# Effective moduli of a solid with randomly oriented penny cracks

## 1. Premises and target

An isotropic, linear elastic matrix has Young's modulus $E_0$, Poisson's ratio $\nu_0$ with $0<\nu_0<1/2$, shear modulus $G_0=E_0/[2(1+\nu_0)]$ and bulk modulus $K_0=E_0/[3(1-2\nu_0)]$. Tension is positive. A volume $V$ contains $N$ flat circular cracks of radii $a$, under these premises:

1. The cracks are dry: their faces carry no traction. A thin initial gap, of negligible volume, stays open under load, so the response is linear for either sign of the stress.
2. All crack orientations are equally likely, and radius and orientation are uncorrelated.
3. The cracks do not interact: each one responds as if alone in an infinite matrix under the applied stress.

The crack density is the pure number
$$\rho=\frac{N\langle a^3\rangle}{V}.$$
We want the effective moduli $E$, $K$ and $G$ as functions of $\rho$. Section 7 replaces premise 3 by a self-consistent one.

**Predict first.** Why should the cube of the radius appear, although a crack has no volume?

The opening of a crack under a given stress scales with its radius, and its area with the radius squared. The product, which sets the extra strain, scales as $a^3$.

## 2. Extra strain from crack openings

Let $\mathbf n$ be the unit normal of a crack, pointing from its lower to its upper face, and let $\mathbf b=\mathbf u^+-\mathbf u^-$ be the change in displacement jump under load. Define the overall strain by the displacements on the outer boundary. The divergence theorem, applied to the matrix, adds the crack faces to that boundary and gives
$$\bar\varepsilon_{ij}=\langle\varepsilon_{ij}\rangle_{\rm matrix}+\Delta\varepsilon_{ij},\qquad
\Delta\varepsilon_{ij}=\frac1{2V}\sum_{\rm cracks}\int(b_in_j+b_jn_i)\,dS .$$

Load the outer boundary with the tractions of a uniform stress $\sigma_{ij}$. As the crack faces are free, the divergence theorem also makes the mean matrix stress equal to $\sigma_{ij}$. The first term is therefore the strain of the uncracked solid, and $\Delta\varepsilon_{ij}$ is the whole effect of the cracks.

Contract it with the stress. If the traction on the crack plane has normal part $\sigma_n$ and tangential part of size $\tau$, then
$$\sigma_{ij}\Delta\varepsilon_{ij}=\frac1V\sum_{\rm cracks}\int(\sigma_nb_n+\tau b_t)\,dS, \tag{1}$$
where $b_t$ is the jump along the tangential traction. We now need $b_n$ and $b_t$ for one crack.

## 3. How a half-space answers a surface wave

Put the crack in the plane $z=0$. Subtracting the uniform stress leaves a decaying field whose tractions on the crack plane are $-\sigma_n$ and $-\tau$ for $r<a$. We study this field in the upper half $z>0$, writing $\nu,G,E$ for the constants of the surrounding medium.

Take one surface wave with wavenumber $k$ along $x$:
$$u_x=(A+Bz)e^{-kz}\cos kx,\qquad u_z=(C+Dz)e^{-kz}\sin kx .$$
Equilibrium requires $(1-2\nu)\nabla^2\mathbf u+\nabla(\nabla\cdot\mathbf u)=0$. Inserting the wave and comparing powers of $z$ gives
$$B=-D,\qquad k(A+C)=(3-4\nu)D .$$

**Normal loading.** By mirror symmetry the shear traction vanishes on the plane. From $\sigma_{xz}=G(\partial_zu_x+\partial_xu_z)$ this means $D=k(C-A)$. With surface amplitude $C=W$,
$$A=\frac{1-2\nu}{2(1-\nu)}W,\qquad D=\frac{kW}{2(1-\nu)} .$$
The normal traction follows from $\sigma_{zz}=\frac{2G}{1-2\nu}[(1-\nu)\partial_zu_z+\nu\,\partial_xu_x]$:
$$\sigma_{zz}(z=0)=-\frac{G}{1-\nu}\,k\,W\sin kx .$$

**Tangential loading along the wavevector.** Now the displacement is antisymmetric and the normal traction vanishes on the plane, so $(1-\nu)(D-kC)=\nu kA$. With $A=U$,
$$C=\frac{1-2\nu}{2(1-\nu)}U,\qquad D=\frac{kU}{2(1-\nu)},\qquad \sigma_{xz}(z=0)=-\frac{G}{1-\nu}\,k\,U\cos kx .$$

**Predict.** For a tangential displacement *across* the wavevector, will the factor $1/(1-\nu)$ survive?

It will not. The field $u_y=Ue^{-kz}\cos kx$ has no divergence and obeys $\nabla^2u_y=0$, so it is in equilibrium. Its traction is $\sigma_{yz}=G\,\partial_zu_y=-GkU\cos kx$ at $z=0$.

Each surface amplitude is thus multiplied by $-Gk$ times a factor that depends at most on direction. Shifting the origin covers the other phase of each wave.

## 4. The elliptical opening gives a uniform traction

Try an upper-face displacement proportional to
$$s(r)=\sqrt{a^2-r^2}\quad(r<a),\qquad s=0\quad(r>a).$$
Let $\hat s(k)=\int s\,e^{-i\mathbf k\cdot\mathbf r}d^2r$, and let $f(\varphi)$ be a direction factor with $f(\varphi+\pi)=f(\varphi)$. The tractions require
$$T(\mathbf r)=\frac1{(2\pi)^2}\int d^2k\;f(\varphi)\,k\,\hat s(k)\,e^{i\mathbf k\cdot\mathbf r}.$$

For a fixed direction of $\mathbf k$, integrate $s$ first along lines perpendicular to it. A line at distance $q$ from the centre has half-length $\sqrt{a^2-q^2}$ inside the crack, so the integral is the area of a half-disc:
$$P(q)=\frac{\pi}{2}(a^2-q^2)\quad(|q|<a),\qquad \hat s(k)=\int_{-a}^{a}P(q)e^{-ikq}dq .$$

**Predict.** The integral for $T$ contains $k\,dk\cdot k=k^2dk$. What does a factor $k^2$ do to $P(q)$?

It produces $-P''(q)$, and inside the crack $-P''=\pi$, a constant. To use this, combine opposite directions of $\mathbf k$ and set $q=\mathbf r\cdot\mathbf k/k$:
$$T=\frac1{(2\pi)^2}\int_0^{2\pi}d\varphi\,f(\varphi)\,\frac12\int_{-\infty}^{\infty}k^2\hat s\,e^{ikq}dk
=\frac1{(2\pi)^2}\int_0^{2\pi}d\varphi\,f(\varphi)\,\pi\,[-P''(q)]=\frac{\pi}{2}\langle f\rangle ,$$
where $\langle f\rangle$ is the mean over $\varphi$. An interior point has $|q|\le r<a$, so the kinks of $P$ at $|q|=a$ do not contribute. The traction is uniform, as required.

**Normal part.** Here $f=1/(1-\nu)$. For the upper-face displacement $c_ns(r)$, the condition $-\frac{\pi G}{2(1-\nu)}c_n=-\sigma_n$ gives
$$c_n=\frac{2(1-\nu)}{\pi G}\sigma_n .$$

**Tangential part.** Let the displacement point along $x$ and let $\mathbf k$ make the angle $\varphi$ with $x$. The traction along $x$ has $f=\cos^2\varphi/(1-\nu)+\sin^2\varphi$, with mean
$$\langle f\rangle=\frac{2-\nu}{2(1-\nu)} .$$
The traction along $y$ has a factor proportional to $\sin\varphi\cos\varphi$, with mean zero. Hence
$$c_t=\frac{4(1-\nu)}{\pi G(2-\nu)}\tau .$$

These fields decay, have finite energy and meet all conditions on the plane, so by the uniqueness theorem of linear elasticity they are the solution.

The lower face moves oppositely, so $b=2cs(r)$. With $\int s\,dS=2\pi a^3/3$ and $G=E/[2(1+\nu)]$,
$$\int b_n\,dS=\frac{16(1-\nu^2)a^3}{3E}\sigma_n,\qquad
\int b_t\,dS=\frac{16(1-\nu^2)a^3}{3E}\,\frac{2}{2-\nu}\,\tau . \tag{2}$$

## 5. Averaging over orientations

Insert (2) into (1), with the matrix constants as premise 3 demands. Since radius and orientation are uncorrelated,
$$\sigma_{ij}\Delta\varepsilon_{ij}=\frac{16(1-\nu_0^2)\rho}{3E_0}\left\langle\sigma_n^2+\frac{2}{2-\nu_0}\tau^2\right\rangle , \tag{3}$$
where the brackets now average over crack normals.

**Bulk modulus.** Apply equal tension $p$ in all directions.

**Predict.** How much sliding occurs on a tilted crack?

None: every plane carries $\sigma_n=p$ and $\tau=0$. The left side of (3) is $p$ times the extra volume strain, so
$$\frac1K=\frac1{K_0}+\frac{16(1-\nu_0^2)\rho}{3E_0}.$$
Multiplication by $K_0$ gives
$$\boxed{\frac{K_0}{K}=1+\frac{16(1-\nu_0^2)}{9(1-2\nu_0)}\rho}$$

**Young's modulus.** Apply uniaxial tension $\sigma$, at angle $\theta$ to the crack normal. Then $\sigma_n=\sigma\cos^2\theta$ and $\tau=\sigma\sin\theta\cos\theta$. For isotropic normals $\langle\cos^2\theta\rangle=1/3$ and $\langle\cos^4\theta\rangle=1/5$, so $\langle\sin^2\theta\cos^2\theta\rangle=2/15$. The bracket in (3), divided by $\sigma^2$, is
$$\frac15+\frac{2}{2-\nu_0}\cdot\frac2{15}=\frac{10-3\nu_0}{15(2-\nu_0)} .$$
The left side of (3) is $\sigma^2(1/E-1/E_0)$. Therefore
$$\boxed{\frac{E_0}{E}=1+\frac{16(1-\nu_0^2)(10-3\nu_0)}{45(2-\nu_0)}\rho}$$

## 6. The shear modulus as a cross-check

Random orientations make the effective solid isotropic, so two moduli fix the third through $1/G=3/E-(1/K)/3$. The boxed results then give
$$\frac{G_0}{G}=1+\frac{32(1-\nu_0)(5-\nu_0)}{45(2-\nu_0)}\rho .$$

**Predict.** Can the same formula be reached without using $E$ or $K$?

Yes. Apply a pure shear $\sigma_{12}=S$. On a plane with normal $\mathbf n$, $\sigma_n=2Sn_1n_2$, and the squared traction is $S^2(n_1^2+n_2^2)$. Since $\langle n_1^2n_2^2\rangle=1/15$,
$$\langle\sigma_n^2\rangle=\frac{4}{15}S^2,\qquad \langle\tau^2\rangle=\left(\frac23-\frac4{15}\right)S^2=\frac25S^2 .$$
The left side of (3) is now $S^2(1/G-1/G_0)$, and inserting the averages reproduces the formula.

## 7. The self-consistent version

The scheme of Budiansky and O'Connell replaces premise 3: each crack sits in a medium that already has the unknown effective constants $E$ and $\nu$.

**Predict.** In the equation for $1/K$, which symbols lose their subscript 0?

Those in the crack term do; the matrix term $1/K_0$ stays. Thus
$$\frac1K=\frac1{K_0}+\frac{16(1-\nu^2)\rho}{3E},$$
and similarly for $1/E$. Multiply the two equations by $K$ and $E$:
$$\frac K{K_0}=1-\frac{16(1-\nu^2)}{9(1-2\nu)}\rho,\qquad
\frac E{E_0}=1-\frac{16(1-\nu^2)(10-3\nu)}{45(2-\nu)}\rho . \tag{4}$$

Isotropy links them through $K/K_0=(E/E_0)(1-2\nu_0)/(1-2\nu)$. Eliminating the moduli and solving for $\rho$ yields
$$\rho=\frac{45(2-\nu)(\nu_0-\nu)}{16(1-\nu^2)D_\nu},\qquad D_\nu=10\nu_0-\nu-3\nu_0\nu . \tag{5}$$
Putting this into the second of equations (4) gives
$$\frac{E}{E_0}=\frac{3\nu(3-\nu)}{D_\nu}. \tag{6}$$

The uncracked solid is the point $\nu=\nu_0$, $\rho=0$. To see how $\nu$ moves as cracks are added, differentiate (5) for $0\le\nu<\nu_0$:
$$\frac1\rho\frac{d\rho}{d\nu}=\frac{4\nu-1-\nu^2}{(2-\nu)(1-\nu^2)}-\frac{3\nu_0(3-\nu_0)}{D_\nu(\nu_0-\nu)} .$$
As $\nu<1/2$, the first term is below $(3/4)/(9/8)=2/3$. As $0<D_\nu\le10\nu_0$, $\nu_0-\nu\le\nu_0$ and $\nu_0<1/2$, the subtracted term exceeds $3/2$. The derivative is negative, so $\nu$ falls steadily as $\rho$ grows.

**Predict.** Where does the stiffness reach zero?

Equation (6) is positive for $0<\nu\le\nu_0$ and vanishes at $\nu=0$. There (5) gives
$$\boxed{\rho_c=\frac{45\cdot2\,\nu_0}{16\cdot10\,\nu_0}=\frac9{16}}$$
independent of $\nu_0$. Since $K$ and $G$ equal $E$ times finite factors at $\nu=0$, all three dry moduli vanish together. The non-interacting moduli, by contrast, stay positive at every finite $\rho$.

How far do the two schemes part as cracks are added? The plot shows $E/E_0$ and $K/K_0$ in both schemes from $\rho=0$ to $\rho_c$, for an assumed matrix value $\nu_0$ = 0.22. For each modulus the two curves start out together and then separate: at $\rho_c$ the self-consistent ones reach zero, while the non-interacting ones still stand at 0.50 for $E/E_0$ and 0.37 for $K/K_0$.

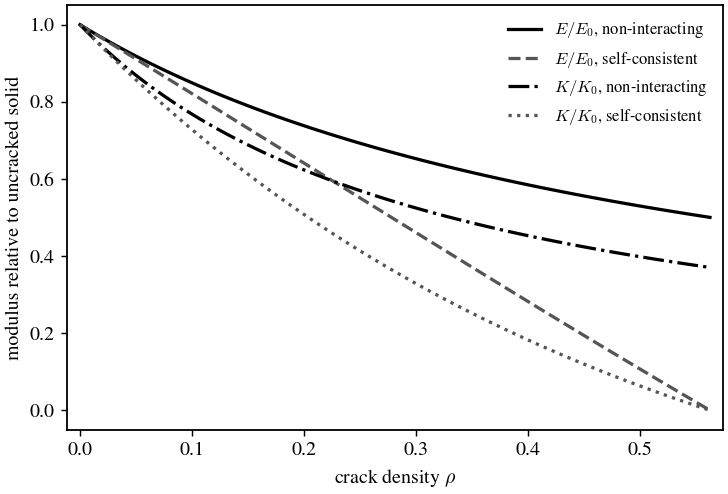

## 8. Illustration: quench-cracked soda-lime glass

Consider a model wafer-carrier plate of quench-cracked soda-lime glass, with assumed matrix constants $E_0$ = 70 GPa and $\nu_0$ = 0.22. Its cracks are assumed to satisfy premises 1 and 2 and to come in two sizes: 60 per mm³ of radius 0.1 mm and 100 per mm³ of radius 0.05 mm.

**Predict.** Which group contributes more to $\rho$, the larger cracks or the more numerous ones?

The larger cracks contribute 0.0600 and the smaller, more numerous ones 0.0125. The sum is $\rho$ = 0.0725, below $\rho_c$.

The boxed formulas of Section 5 give $E_0/E$ = 1.13 and $K_0/K$ = 1.22. For the self-consistent column, (5) is solved for $\nu$ and (6) then gives $E$.

| Quantity | Uncracked | Non-interacting | Self-consistent |
|---|---|---|---|
| $E$ (GPa) | 70 | 62.0 | 60.9 |
| $K$ (GPa) | 41.7 | 34.2 | 33.2 |
| $G$ (GPa) | 28.7 | 25.9 | 25.5 |
| $\nu$ | 0.22 | 0.198 | 0.194 |

In this model the cracks lower $K$ by a larger fraction than $E$, and the self-consistent scheme gives the lower value of each modulus.